# Cold-gas ion mobility in the polarisation limit

The mobility $\mu_i$ of an ion is defined by $\mathbf u=\mu_i\mathbf E$, where $\mathbf u$ is the steady mean velocity of the ions in a gas at rest and $\mathbf E$ is a uniform, constant electric field.

SI units are used. An ion has charge $+e$, mass $m_i$ and velocity $\mathbf v$. The gas consists of spherically symmetric atoms of mass $m_g$, velocity $\mathbf w$ and number density $n_g$. The **polarisability volume** $\alpha$ of an atom is defined by the dipole moment that a local field induces in it,

$$\mathbf p=4\pi\varepsilon_0\,\alpha\,\mathbf E_{\rm loc}.$$

For an ion–atom pair, the relative velocity, the reduced mass and the collision energy are

$$\mathbf g=\mathbf v-\mathbf w,\qquad m_r=\frac{m_im_g}{m_i+m_g},\qquad W=\tfrac12m_rg^2,$$

with $g=|\mathbf g|$. The model rests on five premises.

1. The motion is classical and non-relativistic. Collisions are binary and are treated as instantaneous, and the applied field acts on the ion between them.
2. The ions do not collide with one another and leave the gas unchanged. The gas is uniform and Maxwellian at temperature $T_g$, with $\langle\mathbf w\rangle=0$, and the velocities of ions and atoms are uncorrelated before they collide. A **cold gas** is the case $T_g=0$.
3. An ion and an atom interact as a point charge and an induced point dipole.
4. An encounter in which the orbit falls to the centre of force is called a **Langevin capture**. Each capture ends in elastic scattering that is isotropic in the centre-of-mass frame.
5. All other collisions are ignored, including deflections without capture, charge transfer, reactions and inelastic processes.

## Problem 1. The polarisation potential

Find the force between an ion and an atom a distance $r$ apart, and the potential energy $U(r)$ that vanishes at infinite separation.

**Solution.** At the atom, the field of the ion points away from the ion and has magnitude

$$E_{\rm ion}=\frac{e}{4\pi\varepsilon_0r^2}.$$

It induces a dipole of magnitude $p=4\pi\varepsilon_0\alpha E_{\rm ion}=\alpha e/r^2$ along the same direction. The radial force on a radial dipole is its moment times the radial derivative of the field:

$$F_r=p\,\frac{dE_{\rm ion}}{dr}=-\frac{\alpha e^2}{2\pi\varepsilon_0r^5}.$$

The negative sign means attraction. Integrating $F_r=-dU/dr$ with $U(\infty)=0$ gives

$$U(r)=\int_r^\infty F_r\,dr'=-\frac{C}{r^4},\qquad C=\frac{\alpha e^2}{8\pi\varepsilon_0}.\tag{1}$$

This equals $-\tfrac12pE_{\rm ion}$. The factor $\tfrac12$ appears because the dipole grows in proportion to the field as the atom is brought in from infinity.

## Problem 2. Capture cross-section and rate coefficient

A pair approaches with relative speed $g$ and impact parameter $b$.

(a) Find the largest impact parameter that leads to capture, the capture cross-section $\sigma_L$, and the rate coefficient $k_L=g\sigma_L$.

(b) Find the radius down to which the potential (1) must hold for this cross-section to follow.

(c) Among attractive potentials $-C_s/r^s$ with $s>2$, find the exponent for which the capture rate coefficient is independent of $g$.

**Solution.** (a) The relative motion is that of a particle of mass $m_r$ with energy $W$ and angular momentum $m_rgb$. The centrifugal energy is $(m_rgb)^2/(2m_rr^2)=Wb^2/r^2$, so conservation of energy reads

$$\tfrac12m_r\dot r^2=W-U_{\rm eff}(r),\qquad U_{\rm eff}(r)=\frac{Wb^2}{r^2}-\frac{C}{r^4}.\tag{2}$$

For $b>0$ the effective potential is positive at large $r$ and tends to $-\infty$ as $r\to0$. Its derivative vanishes at a single radius $r_m$, which is the top of a barrier:

$$r_m^2=\frac{2C}{Wb^2},\qquad U_{\rm eff}(r_m)=\frac{W^2b^4}{4C}.$$

If $W$ exceeds the barrier height, $\dot r$ has no zero and the orbit falls to the centre. If $W$ lies below it, the pair turns back outside the barrier. Equating the two energies gives the critical impact parameter $b_L$, and capture occurs for $b<b_L$:

$$b_L=\left(\frac{4C}{W}\right)^{1/4},\qquad \sigma_L=\pi b_L^2=2\pi\sqrt{\frac CW}.\tag{3}$$

Since $W=\tfrac12m_rg^2$, the cross-section falls as $1/g$. The speed therefore cancels from the rate coefficient, and with $C$ from (1),

$$k_L=g\sigma_L=\pi\sqrt{\frac{8C}{m_r}}=e\sqrt{\frac{\pi\alpha}{\varepsilon_0m_r}}.\tag{4}$$

An ion is captured by atoms of any velocity class at a rate equal to $k_L$ times the density of that class. Summing over the classes gives the capture frequency

$$\nu=n_gk_L,\tag{5}$$

which is the same for a slow ion as for a fast one.

(b) For $b=b_L$ the barrier stands at

$$r_*=\left(\frac CW\right)^{1/4}=\frac{b_L}{\sqrt2}.\tag{6}$$

For a general impact parameter, (2) gives the radial kinetic energy at this radius as $2W(1-b^2/b_L^2)$. It is negative for $b>b_L$, so these orbits turn back outside $r_*$. Orbits with $b<b_L$ reach every smaller radius.

Suppose that the potential is altered inside a core of radius $r_c<r_*$, and that entering the core counts as capture. The same orbits are then captured as before, and (3) is unchanged. For a given core, the condition $r_c<r_*$ is the energy condition $W<C/r_c^4$. Premise 3 corresponds to $r_c\to0$, for which it is met at every energy.

(c) Divide the radial energy equation by $W$ and measure $r$ and $b$ in units of $(C_s/W)^{1/s}$. No parameter then remains in the condition for passing the barrier, so the critical impact parameter is a pure number times this length. Hence

$$\sigma\propto W^{-2/s},\qquad g\sigma\propto g^{\,1-4/s}.$$

The exponent of $g$ vanishes for $s=4$ and for no other $s$. The constant capture frequency is thus a consequence of the inverse fourth power in (1).

## Problem 3. What one capture does to the ion

For given velocities $\mathbf v$ and $\mathbf w$ before a capture, find the mean changes of the ion's momentum and kinetic energy, averaged over the direction of scattering.

**Solution.** The centre-of-mass velocity

$$\mathbf V=\frac{m_i\mathbf v+m_g\mathbf w}{m_i+m_g}$$

is conserved. With primes marking values after the collision, the ion velocities are

$$\mathbf v=\mathbf V+\frac{m_r}{m_i}\,\mathbf g,\qquad \mathbf v'=\mathbf V+\frac{m_r}{m_i}\,\mathbf g'.$$

The change of the ion's momentum is therefore $m_r(\mathbf g'-\mathbf g)$. By premise 4, $\mathbf g'$ has the magnitude $g$ and a direction distributed uniformly over the sphere. Its average, denoted by a bar, is $\overline{\mathbf g'}=0$, and so

$$\overline{m_i(\mathbf v'-\mathbf v)}=-m_r\,\mathbf g.\tag{7}$$

Equivalently, the mean velocity of the ion after a capture is $\mathbf V$. In a cold gas this is $f\mathbf v$, where

$$f=\frac{m_i}{m_i+m_g}\tag{8}$$

is the fraction of its velocity that the ion keeps on average. Scattering that is isotropic in the centre-of-mass frame thus leaves the ion with a forward mean velocity in the laboratory, and $f$ approaches 1 as $m_i/m_g$ grows.

For the energy, square the expressions for $\mathbf v$ and $\mathbf v'$ and subtract. The terms in $V^2$ cancel, and so do those in $g^2$, because the collision is elastic. What remains is

$$\tfrac12m_i(v'^2-v^2)=m_r\,\mathbf V\cdot(\mathbf g'-\mathbf g).$$

Averaging over the direction of $\mathbf g'$ leaves $-m_r\mathbf V\cdot\mathbf g$. Written in the original velocities, this is

$$\overline{\tfrac12m_i(v'^2-v^2)}=-\frac{m_r}{m_i+m_g}\left[m_iv^2-m_gw^2+(m_g-m_i)\,\mathbf v\cdot\mathbf w\right].\tag{9}$$

## Problem 4. The mobility

(a) Derive the equation of motion for the mean velocity $\mathbf u=\langle\mathbf v\rangle$ of a spatially uniform population of ions, and find the mobility and the relaxation time.

(b) Recover the mobility in a cold gas by following a single ion through its successive captures.

**Solution.** (a) The field supplies momentum to each ion at the rate $e\mathbf E$. Captures at relative velocity $\mathbf g$ occur at a rate proportional to $g\sigma_L(g)$, and each changes the ion's momentum by the mean amount (7). Averaging over the velocities of ions and atoms gives

$$m_i\frac{d\mathbf u}{dt}=e\mathbf E-n_gm_r\left\langle g\,\sigma_L(g)\,\mathbf g\right\rangle.$$

By (4), the product $g\sigma_L$ is a constant and can be taken out of the average. The remaining factor is $\langle\mathbf g\rangle=\mathbf u-\langle\mathbf w\rangle=\mathbf u$. The equation therefore closes on the mean velocity, whatever the shape of the ion velocity distribution:

$$m_i\frac{d\mathbf u}{dt}=e\mathbf E-m_r\nu\,\mathbf u.\tag{10}$$

For a constant field its solution is

$$\mathbf u(t)=\frac{e\mathbf E}{m_r\nu}+\left[\mathbf u(0)-\frac{e\mathbf E}{m_r\nu}\right]e^{-t/\tau},$$

with the momentum relaxation time

$$\tau=\frac{m_i}{m_r\nu}=\frac{1+m_i/m_g}{\nu}.\tag{11}$$

The initial velocity is forgotten over $\nu\tau=1+m_i/m_g$ captures, and the steady drift is $e\mathbf E/(m_r\nu)$. Inserting (4) and (5) gives the mobility:

$$\boxed{\;\mu_i=\frac{e}{m_rn_gk_L}=\frac1{n_g}\sqrt{\frac{\varepsilon_0}{\pi\alpha\,m_r}}\;}\tag{12}$$

The charge has cancelled, because the driving force and the capture rate coefficient are both proportional to $e$. Neither the field strength, nor the gas temperature, nor the ion energy appears in (12). Under premises 1–5 the cold-gas mobility therefore holds also at finite $T_g$, for the same $n_g$. At fixed pressure $P$, the ideal-gas law $n_g=P/(k_BT_g)$, with $k_B$ the Boltzmann constant, makes $\mu_i$ proportional to $T_g/P$.

(b) Since $\nu$ does not depend on the ion's velocity, the captures form a Poisson process whose times are independent of the scattering directions. Looking back from any instant in the steady state, the time since the last capture has the mean $1/\nu$, and so has each earlier interval between captures. In each interval the ion gains, on average, the velocity $e\mathbf E/(m_i\nu)$.

Every later capture multiplies the mean of that gain by the factor $f$ of (8). A gain that has been followed by $j$ captures thus contributes with the weight $f^j$, and

$$\mathbf u=\frac{e\mathbf E}{m_i\nu}\sum_{j=0}^\infty f^j=\frac{e\mathbf E}{m_i\nu\,(1-f)}=\frac{e\mathbf E}{m_r\nu}.$$

The last step uses $m_i(1-f)=m_r$. The result agrees with (12), and it shows that the reduced mass in $e/(m_r\nu)$ accounts for the velocity carried over from earlier free flights.

## Problem 5. The energy of the drifting ions

Find the steady mean kinetic energy $W_i=\tfrac12m_i\langle v^2\rangle$ of the ions and the mean collision energy $\langle W\rangle$, in terms of the drift speed $u$ and the gas temperature.

**Solution.** The field does work on an ion at the mean rate $e\mathbf E\cdot\mathbf u$. Every pair of velocities is captured with the same rate coefficient, so the collisional change of energy is $\nu$ times the plain average of (9). Premise 2 gives $\langle\mathbf v\cdot\mathbf w\rangle=0$ and $m_g\langle w^2\rangle=3k_BT_g$. Hence

$$\frac{dW_i}{dt}=e\mathbf E\cdot\mathbf u-\frac{2m_r\nu}{m_i+m_g}\left(W_i-\tfrac32k_BT_g\right).$$

In the steady state (10) gives $e\mathbf E\cdot\mathbf u=m_r\nu u^2$. The factor $m_r\nu$ then cancels, leaving

$$W_i=\tfrac32k_BT_g+\tfrac12(m_i+m_g)\,u^2.\tag{13}$$

Of this energy, $\tfrac12m_iu^2$ belongs to the drift. The rest, $\tfrac32k_BT_g+\tfrac12m_gu^2$, belongs to random motion about the drift. In a cold gas the random and directed energies stand in the ratio $m_g/m_i$.

For the collision energy, use $\langle g^2\rangle=\langle v^2\rangle+\langle w^2\rangle$ together with (13):

$$\langle W\rangle=\frac{m_r}{2}\left(\frac{2W_i}{m_i}+\frac{3k_BT_g}{m_g}\right)=\tfrac32k_BT_g+\tfrac12m_gu^2.\tag{14}$$

Both energies rise above the thermal value in proportion to $E^2$, while the mobility stays at the value (12). The linear relation between drift and field in this model therefore requires no weak-field assumption. The ion energy enters the capture radius $r_*$ through (6), but it drops out of the friction force.

## Problem 6. The deflections without capture

Relax premise 5 so that orbits with $b>b_L$ also transfer momentum, keeping premises 1–4. Show that the mobility remains independent of energy, and find the factor by which it changes.

**Solution.** Let an elastic collision turn $\mathbf g$ through the angle $\chi$. Averaged over the azimuth of the orbit, the transverse part of $\mathbf g'$ vanishes, and the ion's momentum changes by $-m_r(1-\cos\chi)\,\mathbf g$. In the momentum balance of Problem 4, $\sigma_L$ is therefore replaced by the momentum-transfer cross-section

$$\sigma_m=\sigma_L+\int_{b_L}^\infty(1-\cos\chi)\,2\pi b\,db=\sigma_L(1+\delta),$$

where

$$\delta=\int_1^\infty(1-\cos\chi)\,d(\beta^2),\qquad \beta=\frac{b}{b_L}.$$

To find $\chi$, divide the angular velocity $gb/r^2$ by the radial speed from (2) and put $x=b/r$. By (3), $C/(Wb^4)=1/(4\beta^4)$, so that

$$\chi=\pi-2\int_0^{x_0}\frac{dx}{\sqrt{1-x^2+x^4/(4\beta^4)}}.$$

Here $x_0$ is the smallest positive zero of the radicand and marks the closest approach. The angle depends on $b$ and $W$ through $\beta$ alone. Consequently $\delta$ is a pure number, and $g\sigma_m=(1+\delta)k_L$ is again independent of the speed.

To evaluate $\delta$, introduce a parameter $\kappa$ between 0 and 1 by

$$\beta^2=\frac{1+\kappa^2}{2\kappa},\qquad d(\beta^2)=-\frac{1-\kappa^2}{2\kappa^2}\,d\kappa.$$

The radicand factorises as $(1-x^2/x_0^2)(1-\kappa^2x^2/x_0^2)$, with $x_0^2=1+\kappa^2$. The substitution $x=x_0\sin\psi$ then gives

$$\chi=\pi-2\sqrt{1+\kappa^2}\,K(\kappa),\qquad K(\kappa)=\int_0^{\pi/2}\frac{d\psi}{\sqrt{1-\kappa^2\sin^2\psi}},$$

where $K$ is the complete elliptic integral of the first kind with modulus $\kappa$. Thus

$$\delta=\int_0^1\left[1-\cos\chi(\kappa)\right]\frac{1-\kappa^2}{2\kappa^2}\,d\kappa.\tag{15}$$

For distant orbits, $\kappa\to0$, the expansion $K\simeq\tfrac\pi2(1+\kappa^2/4)$ gives $\chi\simeq-3\pi\kappa^2/4$, and the integrand vanishes as $\kappa^2$. For $\kappa\to1$ the angle diverges, but $1-\cos\chi$ cannot exceed 2 and the integrand vanishes with $1-\kappa^2$. The integral therefore converges, and numerical quadrature gives $\delta=$ 0.207.

With these deflections included, the mobility is

$$\mu_i'=\frac{\mu_i}{1+\delta},\tag{16}$$

which is 0.828 times the value (12). The dependence on $n_g$, $\alpha$ and $m_r$ is unchanged.

## Problem 7. Loss of plasma to the walls

A quasineutral plasma of density $n(x,t)$ fills the slab $|x|<L/2$, where $x$ now denotes position. The electrons obey the Boltzmann relation at a uniform, constant temperature $T_e$. There is no ionisation or volume recombination, and $n=0$ at the walls. Drop ion inertia and the ion pressure gradient, so that the ions move at the local drift velocity $u=\mu_iE$, with $\mu_i$ from (12).

Find the decay time of the slowest mode. Then compare the dropped inertial term with the friction force in that mode.

**Solution.** The Boltzmann relation $n\propto\exp(e\Phi/k_BT_e)$ between density and electrostatic potential $\Phi$ fixes the field:

$$E=-\frac{\partial\Phi}{\partial x}=-\frac{k_BT_e}{e}\,\frac1n\frac{\partial n}{\partial x}.$$

The ion flux is then $nu=-D_a\,\partial n/\partial x$, with the ambipolar diffusion coefficient

$$D_a=\frac{\mu_ik_BT_e}{e}=\frac{k_BT_e}{e\,n_g}\sqrt{\frac{\varepsilon_0}{\pi\alpha\,m_r}}.\tag{17}$$

Because $\mu_i$ does not depend on the field, $D_a$ is uniform although $E$ varies across the slab. The continuity equation becomes the linear diffusion equation $\partial n/\partial t=D_a\,\partial^2n/\partial x^2$. Its modes that vanish at both walls have wave numbers $j\pi/L$, with $j=1,2,\dots$, and decay at the rates $D_a(j\pi/L)^2$. The slowest, with initial central density $n_0$, is

$$n=n_0\cos\frac{\pi x}{L}\;e^{-t/\tau_d},\qquad \tau_d=\frac{L^2}{\pi^2D_a}.\tag{18}$$

In this mode the field and the drift do not depend on time:

$$E=\frac{\pi k_BT_e}{eL}\tan\frac{\pi x}{L},\qquad u=\frac{\pi D_a}{L}\tan\frac{\pi x}{L}.\tag{19}$$

The inertial term is therefore $m_iu\,\partial u/\partial x$. By (11) the friction force has the magnitude $m_i|u|/\tau$, and the ratio of the two magnitudes is

$$\tau\,\frac{\partial u}{\partial x}=\frac{\tau}{\tau_d}\,\frac1{\cos^2(\pi x/L)}.\tag{20}$$

The premise that inertia can be dropped thus restricts the solution to the region where $\cos^2(\pi x/L)\gg\tau/\tau_d$.

## Problem 8. Si⁺ ions in a helium diluent

Si⁺ ions of mass 28 amu move in a process gas at a pressure of 100 Pa and a temperature of 300 K. Treat the gas as ideal and as consisting entirely of the helium diluent, with atomic mass 4 amu. Represent the diluent by model atoms with an assumed polarisability volume $\alpha=$ 0.2 Å³. The results below are those of this model gas.

(a) Find the capture rate coefficient, the capture frequency, the mobility and the relaxation time.

(b) Find the drift speed, the mean energies and the radius $r_*$ in fields of 1, 2 and 5 V/cm.

(c) Find how the mobility changes if Si⁺ is replaced by a singly charged ion of twice the mass, such as Si₂⁺.

(d) Apply Problem 7 to a plasma of Si⁺ ions and electrons with $k_BT_e=$ 2 eV, between walls 4 cm apart. Find also the mobility and decay time with the deflections of Problem 6 included.

**Solution.** (a) The gas density is $n_g=P/(k_BT_g)=$ 2.41 × 10²² m⁻³, and the reduced mass is $m_r=$ 3.50 amu. Equation (1) gives $C=$ 1.44 eV Å⁴. From (4) and (5),

- $k_L=$ 5.60 × 10⁻¹⁶ m³/s,
- $\nu=$ 1.35 × 10⁷ s⁻¹.

Equation (12) gives the product $n_g\mu_i=$ 4.92 × 10²² V⁻¹ m⁻¹ s⁻¹, which is independent of pressure and temperature. At the stated density the mobility is

$\mu_i=$ **2.04 m²/(V s)**.

By (8), the ion keeps on average the fraction $f=$ 0.875 of its velocity in a capture by an atom at rest. Its drift relaxes over $\nu\tau=$ 8.0 captures, which take the time $\tau=$ 592 ns.

At the thermal collision energy $\tfrac32k_BT_g=$ 38.8 meV, equation (3) gives $b_L=$ 3.49 Å. The time $b_L/g$ needed to cover this distance, divided by the mean time $1/\nu$ between captures, is $\pi n_gb_L^3=$ 3.23 × 10⁻⁶. This ratio is far below 1, in agreement with the instantaneous binary collisions of premise 1.

(b) The drift speed is $u=\mu_iE$, and the energies follow from (13) and (14). The last column is (6) evaluated at $W=\langle W\rangle$.

| $E$ (V/cm) | $u$ (m/s) | $W_i$ (meV) | $\langle W\rangle$ (meV) | $r_*$ (Å) |
|---|---|---|---|---|
| 1 | 204 | 45.7 | 39.6 | 2.46 |
| 2 | 408 | 66.4 | 42.2 | 2.42 |
| 5 | 1020 | 211 | 60.3 | 2.21 |

From the first row to the last, the mean ion energy grows by a factor of 4.62 at constant mobility. The mean collision energy grows by the smaller factor 1.52, because its field-dependent part contains the mass $m_g$ in place of $m_i+m_g$. By Problem 2(b), the cross-section (3) applies to a collision at the mean energy provided that the polarisation potential holds down to the tabulated radius.

At what field do the mean energies leave their thermal value? The plot shows (13) and (14) for Si⁺ in the model gas at 100 Pa and 300 K, together with their cold-gas limits at the same density, which grow as $E^2$. The field-dependent part equals $\tfrac32k_BT_g$ at 2.4 V/cm for the ion energy but only at 6.7 V/cm for the collision energy, and at higher fields each energy approaches its cold-gas line while the mobility keeps the value (12).

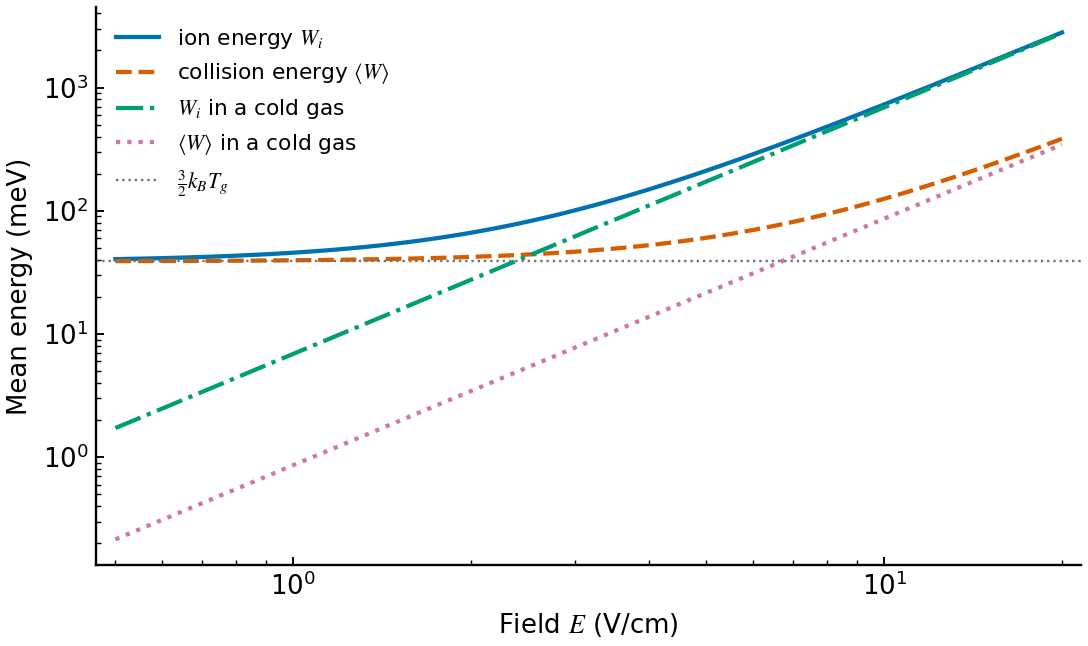

(c) In a given gas, (12) depends on the ion through the factor

$$\frac1{\sqrt{m_r}}=\frac1{\sqrt{m_g}}\sqrt{1+\frac{m_g}{m_i}}.$$

Doubling the ion mass raises the reduced mass to 3.73 amu and multiplies the mobility by 0.968. The mobility of Si⁺ is itself 1.07 times the limit for an infinitely heavy ion. In this model gas, every singly charged ion at least as heavy as Si⁺ therefore has a mobility between 1.91 and 2.04 m²/(V s).

(d) Equations (17) and (18) give $D_a=$ 4.08 m²/s and $\tau_d=$ 3.97 × 10⁻⁵ s. Halfway between the midplane and a wall, at $x=L/4$, equation (19) gives a field of 1.57 V/cm and a drift speed of 320 m/s. The ratio (20) of inertia to friction is 0.0149 at the midplane and 0.0298 at $x=L/4$.

Including the deflections without capture divides the mobility and $D_a$ by $1+\delta$ and multiplies the decay time by the same factor. The Si⁺ mobility in the model gas then becomes $\mu_i'=$ 1.69 m²/(V s), and the decay time becomes 4.80 × 10⁻⁵ s. With or without these deflections, the mobility is independent of the ion energy and the decay time is proportional to $n_gL^2\sqrt{\alpha m_r}/T_e$.